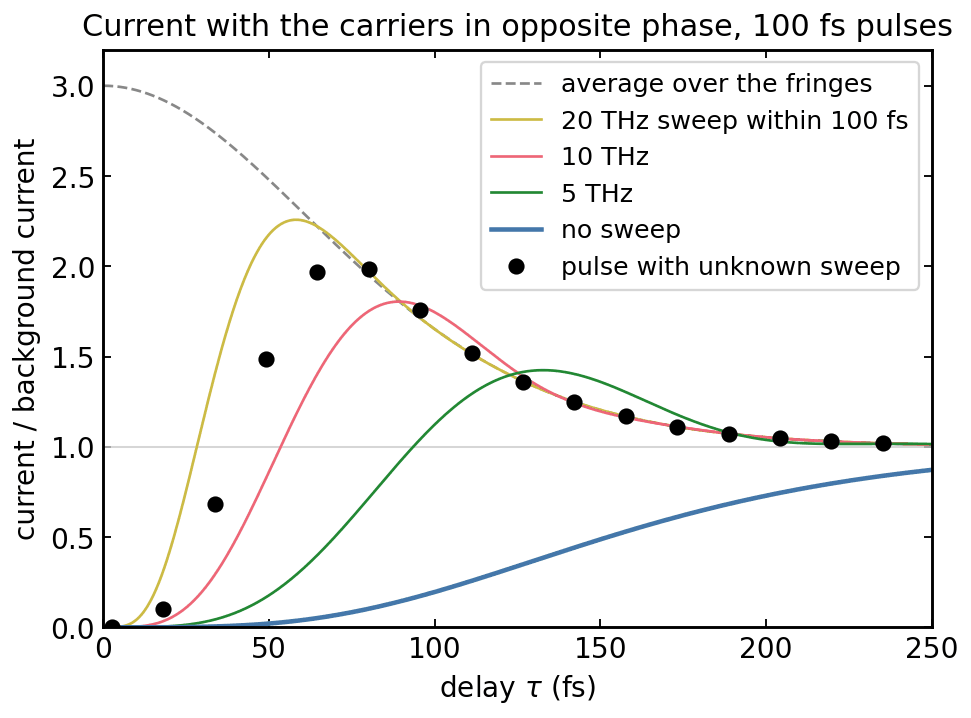

**Figure 1. Two-photon photocurrent of a silicon diode for two equal, overlapping light pulses.** Calculated for sech²-shaped pulses at 1550 nm, 100 fs long at half maximum, with an ideal detector. The current is divided by its value for well-separated pulses (grey horizontal line). Solid curves: light waves in opposite phase midway between the two pulse centres, a condition met once per optical period of 5.2 fs; the curves join these delays. The labels give the linear change of light frequency within 100 fs. Dashed: average over the interference fringes. Black points: a calculated trace whose sweep is treated as unknown, shown at every third such delay.

The sweep of the unknown pulse can be read from the rising flank of its trace. If the frequency changes by $s$ within 100 fs, two copies separated by a delay $\tau$ differ in frequency at every instant by $\Delta f = s\tau/(100\ \mathrm{fs})$. They therefore beat: opposite phase holds midway between the pulses, but half a beat period earlier or later the waves add. The current recovers once this happens within the pulses' overlap, so a faster sweep needs less delay. We used the grey line at 1 as a common mark. Multiplying the delay at which each rising curve crosses it by that curve's sweep gives about 570 THz fs for yellow and 540 THz fs for salmon. The products are nearly equal, although the sweeps differ by a factor of two. The small drift arises largely because a slower sweep reaches the mark at a longer delay, where the two pulses differ more in strength away from the midpoint and cancel less completely even without a beat. The black points pass the mark near 40 fs, between the two reference curves, so we take the mean product:

$$
s \approx \frac{555\ \mathrm{THz\,fs}}{40\ \mathrm{fs}} \approx 14\ \mathrm{THz}\ \text{within 100 fs}.
$$

An error of 2 fs in reading the crossing would shift this by about 0.7 THz. The fourth black point provides a second test, as it lies almost exactly at a height of 1.5: the delays at which the yellow and salmon flanks reach that height, treated in the same way, again lead to about 14 THz. At the first mark, the copies differ by $\Delta f \approx 5.6$ THz. Half a beat period is then about 90 fs, comparable with the pulse length.

The falling side of the trace carries different information. Beyond about 100 fs the black points follow the dashed curve, which depends only on how the two intensities overlap and not on the sweep. This agreement supports the pulse length and shape assumed for the reference curves, while the flank supplies the sweep. The blue curve shows how much the sweep matters: without it, the current stays below the grey line over the whole range drawn, whereas the black points rise to about twice the background. The sweep also implies a wide spectrum. An unswept sech² pulse of 100 fs needs a bandwidth of only $0.315/(100\ \mathrm{fs}) \approx 3$ THz; one of about 14 THz could support a pulse of roughly $0.315/(14\ \mathrm{THz}) \approx 23$ fs if the sweep were removed. The trace does not, however, reveal which correction to apply: rising and falling frequency sweeps of equal size give identical currents, so the direction must be found by another measurement.